\section*{Desorption plateau under strong mean-field repulsion}

\textbf{Student:} First-order desorption empties a layer in a peak. Repulsion lowers the desorption energy, so it should shift the peak. Why would it produce a plateau?

\textbf{Lecturer:} Because the energy rises again as the layer empties. Take a model Na layer on a model Ru surface. Let $\theta$ be the coverage divided by its initial value, and let every adatom have the same molar desorption energy
\begin{equation}
E(\theta)=E_0-w\theta ,\qquad 0<w<E_0 .
\end{equation}
There is no readsorption, and the prefactor $\nu$ is constant. One variable, $\theta$, describes the layer:
\begin{equation}
\frac{d\theta}{dt}=-\nu\,\theta\,e^{-E(\theta)/RT}. \label{rate}
\end{equation}

\textbf{Student:} With $T$ changing in time, that doesn't separate. Where is the closed form?

\textbf{Lecturer:} It comes from a suitable heating programme. Let the heater follow the remaining coverage:
\begin{equation}
\frac{dT}{dt}=b\,\theta . \label{heat}
\end{equation}
The kinetics stay first order. Dividing (\ref{rate}) by (\ref{heat}) cancels the factor $\theta$:
\begin{equation}
-\frac{d\theta}{dT}=\frac{\nu}{b}\,e^{-y},\qquad y\equiv\frac{E_0-w\theta}{RT}. \label{slope}
\end{equation}
Now differentiate $RTy=E_0-w\theta$ with respect to $T$:
\begin{equation}
-\frac{d\theta}{dT}=\frac{R}{w}\left(y+T\frac{dy}{dT}\right). \label{identity}
\end{equation}
Equating the two expressions gives
\begin{equation}
T\frac{dy}{dT}=K e^{-y}-y,\qquad K=\frac{\nu w}{Rb}. \label{flow}
\end{equation}
The right side vanishes at $y^*e^{y^*}=K$, so $y^*=W(K)$, with $W$ the Lambert function. A layer that starts at $y^*$ stays there.

\textbf{Student:} So the energy is tied to the temperature?

\textbf{Lecturer:} Yes. Call $E^*(T)=y^*RT$ the energy desorbing at $T$. Then
\begin{equation}
E_0-w\theta=E^*(T),\qquad -\frac{d\theta}{dT}=\frac{Ry^*}{w}=\frac{E^*(T)}{wT}. \label{plateau}
\end{equation}
The last expression does not depend on $T$, because $E^*$ is proportional to $T$. The band is flat between
\begin{equation}
T_0=\frac{E_0-w}{Ry^*}\quad(\theta=1)\qquad\text{and}\qquad T_1=\frac{E_0}{Ry^*}\quad(\theta\to0).
\end{equation}

\textbf{Student:} Flat in temperature, perhaps. What happens in time?

\textbf{Lecturer:} At constant $y$ the rate constant $\nu e^{-y^*}$ is constant too. Using $e^{-y^*}=y^*/K$, we get
\begin{equation}
\theta=e^{-t/\tau},\qquad T=T_1-(T_1-T_0)e^{-t/\tau},\qquad \tau=\frac{w}{bRy^*}.
\end{equation}
The desorption rate per unit time decays, and the heating rate decays in the same proportion. Their ratio is the plateau.

\textbf{Student:} I want numbers.

\textbf{Lecturer:} Assume $E_0=$ 250 kJ/mol, $w=$ 100 kJ/mol and $\nu=$ 10¹³ s$^{-1}$, and set $b=$ 2 K/s. These describe the model, not real Na on Ru. They give $y^*=$ 35.1, $T_0=$ 514 K, $T_1=$ 857 K and $\tau=$ 171 s. The layer loses a fraction 0.292 of its initial coverage per 100 K, all the way through the band.

\textbf{Student:} You never used $w\gg RT$. Is that condition decoration?

\textbf{Lecturer:} The special solution doesn't need it, but a broad band does. At fixed coverage, the rate constant grows by a factor $e$ over about $RT^2/E^*=T/y^*$, from the derivative of its logarithm. The band width is $T_1-T_0=w/(Ry^*)$. Their ratio is $w/(RT)$. At $T_1$, where this ratio is smallest within the band, it is 14.0.

\textbf{Student:} And if my layer starts at the wrong temperature?

\textbf{Lecturer:} Put $y=y^*+\delta$ in (\ref{flow}) and keep terms linear in $\delta$:
\begin{equation}
T\frac{d\delta}{dT}=-(1+y^*)\delta,\qquad \delta\propto T^{-(1+y^*)}.
\end{equation}
Across the band, a small deviation shrinks by $e^{-n}$ with
\begin{equation}
n=(1+y^*)\ln\frac{T_1}{T_0}>\frac{y^*w}{E_0}=\frac{w}{RT_1},
\end{equation}
since $\ln(T_1/T_0)=-\ln(1-w/E_0)>w/E_0$. Here $n=$ 18.4. Strong repulsion therefore leaves room for the layer to settle on the line. The settling interval is the band end at high coverage.

\textbf{Student:} Still, you chose the heater to suit the answer. Give me a steady ramp, $dT/dt=\beta$.

\textbf{Lecturer:} Identity (\ref{identity}) holds for any programme. In (\ref{flow}), $K$ becomes $K_\beta\theta$ with $K_\beta=\nu w/(R\beta)$. Drop $T\,dy/dT$ against $y$. What remains is a balance curve:
\begin{equation}
y=W(K_\beta\theta),\qquad T=\frac{E_0-w\theta}{R\,W(K_\beta\theta)}. \label{curve}
\end{equation}
Let $E^*(T)=yRT$ now denote the energy on this curve. Differentiating (\ref{curve}) gives its slope:
\begin{equation}
-\frac{d\theta}{dT}=\frac{E^*(T)}{wT}\;\frac{1}{1+\dfrac{E^*(T)}{w\theta(1+y)}}. \label{general}
\end{equation}

\textbf{Student:} You dropped a derivative and then differentiated. Why should I trust that?

\textbf{Lecturer:} Check the size of what was dropped. On the curve, $y+\ln y=\ln(K_\beta\theta)$, so
\begin{equation}
\left|\frac{T}{y}\frac{dy}{dT}\right|
=\frac{T}{\theta(1+y)}\left|\frac{d\theta}{dT}\right|
<\frac{E^*(T)}{w\theta(1+y)}<\frac{RT}{w\theta}.
\end{equation}
The approximation is self-consistent where $w\theta\gg RT$. There the correction factor in (\ref{general}) tends to 1, which recovers the general statement
\begin{equation}
-\frac{d\theta}{dT}\simeq\frac{E^*(T)}{wT}.
\end{equation}
The condition contains $\theta$, so it also marks the band end at low coverage.

\textbf{Student:} Put the two side by side.

\textbf{Lecturer:} Choose $\beta=b/2$. At $\theta=1/2$ both programmes then heat at the same rate and have the same $y$. Slopes are fractions of the initial coverage lost per 100 K:

\begin{center}
\begin{tabular}{cccc}
$\theta$ & $T$ on (\ref{curve}), K & $E^*/(wT)$ & slope from (\ref{general})\\
\hline
0.8 & 575 & 0.295 & 0.279\\
0.5 & 686 & 0.292 & 0.263\\
0.3 & 765 & 0.288 & 0.238
\end{tabular}
\end{center}

\textbf{Student:} The last column isn't constant.

\textbf{Lecturer:} No. From the first row to the last it falls by a factor of 1.17. With the energy frozen at its first-row value, the rate constant would grow over the same temperature interval by a factor of 6700. The rising desorption energy offsets that growth. The coverage-controlled heater makes the plateau exactly flat; the steady ramp leaves the slope in (\ref{general}), which approaches $E^*(T)/(wT)$ when $w\theta\gg RT$.

Coverage $\theta$ is varied along the horizontal axis of the plot, which shows the slopes $-d\theta/dT$ for the same $E_0$, $w$ and $\nu$, with $b=$ 2 K/s for the coverage-controlled heater and $\beta=b/2$ for the steady ramp. The controlled heater gives a level line, and $E^*(T)/(wT)$ on the ramp stays close to it. The ramp's slope from (\ref{general}) lies below both and falls away from them as the layer empties.

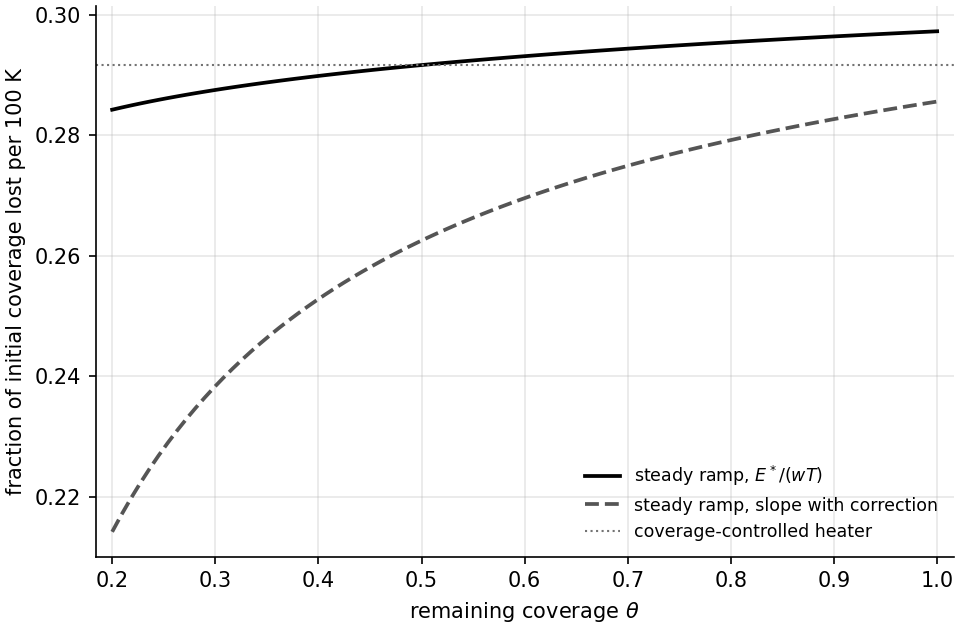

